A single electron spin, buried 5 nm below a surface, serves as a magnetic sensor. It responds only to the field component along its own axis, here perpendicular to the surface. A proton sits on the surface. A steady applied field along the sensor axis makes the sideways part of the proton's moment rotate about that axis, while the part along the axis stays put. The sensor therefore receives an oscillating field from the first part and a static one from the second.

The curves follow from the field formula for a point dipole. "Rms" means the root of the mean square, taken over all the random states of an unpolarized proton.

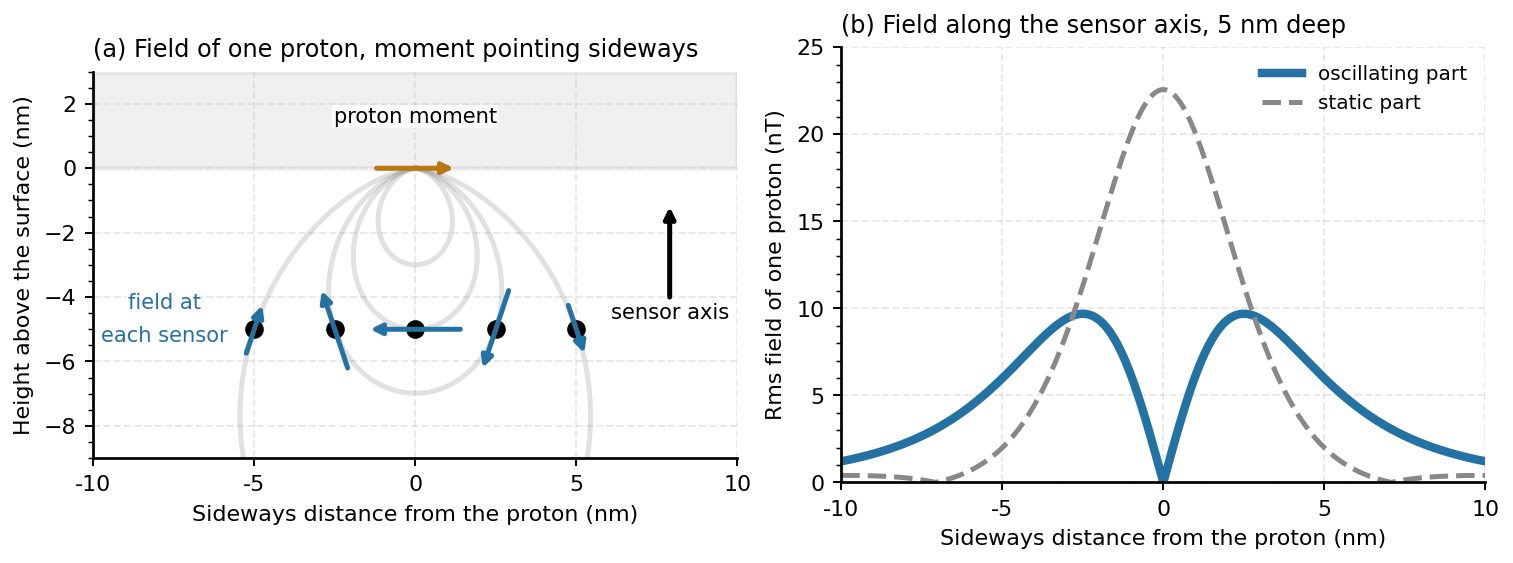

**1. Many people expect the nearest proton to give the strongest oscillating signal. Does it?**

No. The nearest position is straight above the sensor, at zero sideways distance, and there the blue curve in (b) drops to nothing.

The middle sensor in (a) shows why. Its blue arrow is the longest of the five, so the field really is strongest there. But compare its direction with the black arrow marking the sensor axis: the two are at right angles. As the proton's sideways moment rotates, this field rotates with it and always stays parallel to the surface. The sensor sits in the strongest field of the row and detects none of it.

**2. Can the arrows in (a) predict the shape of the blue curve in (b)?**

Yes, because their lengths are drawn to scale. Only the vertical extent of each arrow counts, since that is the part along the sensor axis.

The arrow at 2.5 nm spans about 2.4 units of the vertical scale, and the arrow at 5 nm about 1.5. The signal should therefore be about $2.4/1.5 = 1.6$ times as strong at the nearer of these two positions. Read the blue curve at the same two distances and divide: the ratio agrees.

The hump is thus a compromise. Moving sideways tilts the field towards the sensor axis, which helps, but it also increases the distance, which weakens the field.

**3. Suppose the sensor lay 10 nm deep. Where would the blue peaks be, and how high?**

First measure the distance between the two blue peaks in (b), and compare it with the depth in the panel's title. The match is no accident. A point dipole has no length of its own, so the direction of its field depends only on the ratio of sideways distance to depth. If the depth doubles, the whole pattern stretches sideways by two, and the peaks move out to 5 nm on either side.

Every distance between proton and sensor has then doubled as well. A dipole field falls as the inverse cube of distance, so each height shrinks by $2^3 = 8$. The peaks drop from about 9.7 nT to about 1.2 nT.

This makes the curve a ruler: if one proton could be moved across the surface above such a sensor, the separation of the two loudest positions would give the sensor's depth, without any need to know the strength of the proton's moment.

**4. Now cover the surface with an even, very thin sheet of protons. The dashed peak is more than twice as high as the blue ones. Is the sheet's static field also more than twice its oscillating field?**

Two facts are needed. The protons point in random, independent directions, so their mean-square fields add, not the fields themselves. And the number of protons at a given sideways distance $s$ grows with $s$, because they fill a ring of circumference $2\pi s$. With $b$ the height of a curve at that distance, rings of equal width contribute in proportion to

$$s\,b^2.$$

Take rings centred at 1, 3, 5, 7 and 9 nm. For the blue curve at 5 nm, for example, $b \approx 6$ nT, which gives $5 \times 6^2 = 180$. Do the same for the other rings and for the dashed curve, then add. The totals come out near 570 for the oscillating part and 640 for the static part. Taking square roots, the two rms fields differ by only about 6 %.

Even that difference comes from the coarse rings and from stopping at 10 nm. With ever thinner rings, continued outwards without limit, the two totals become exactly equal.

The tall dashed peak stands over a small patch of surface that holds few protons. Outside the crossings of the two curves, the blue one is higher across the rest of the plot, and there the rings are larger. The protons straight overhead, silent in the oscillating signal, are too few to hold it back.

The exact tie belongs to a sensor axis perpendicular to the surface; tilting the axis can break it. What carries over is the way of counting: a layer's signal depends on how strongly each proton is heard and on how many protons share that position.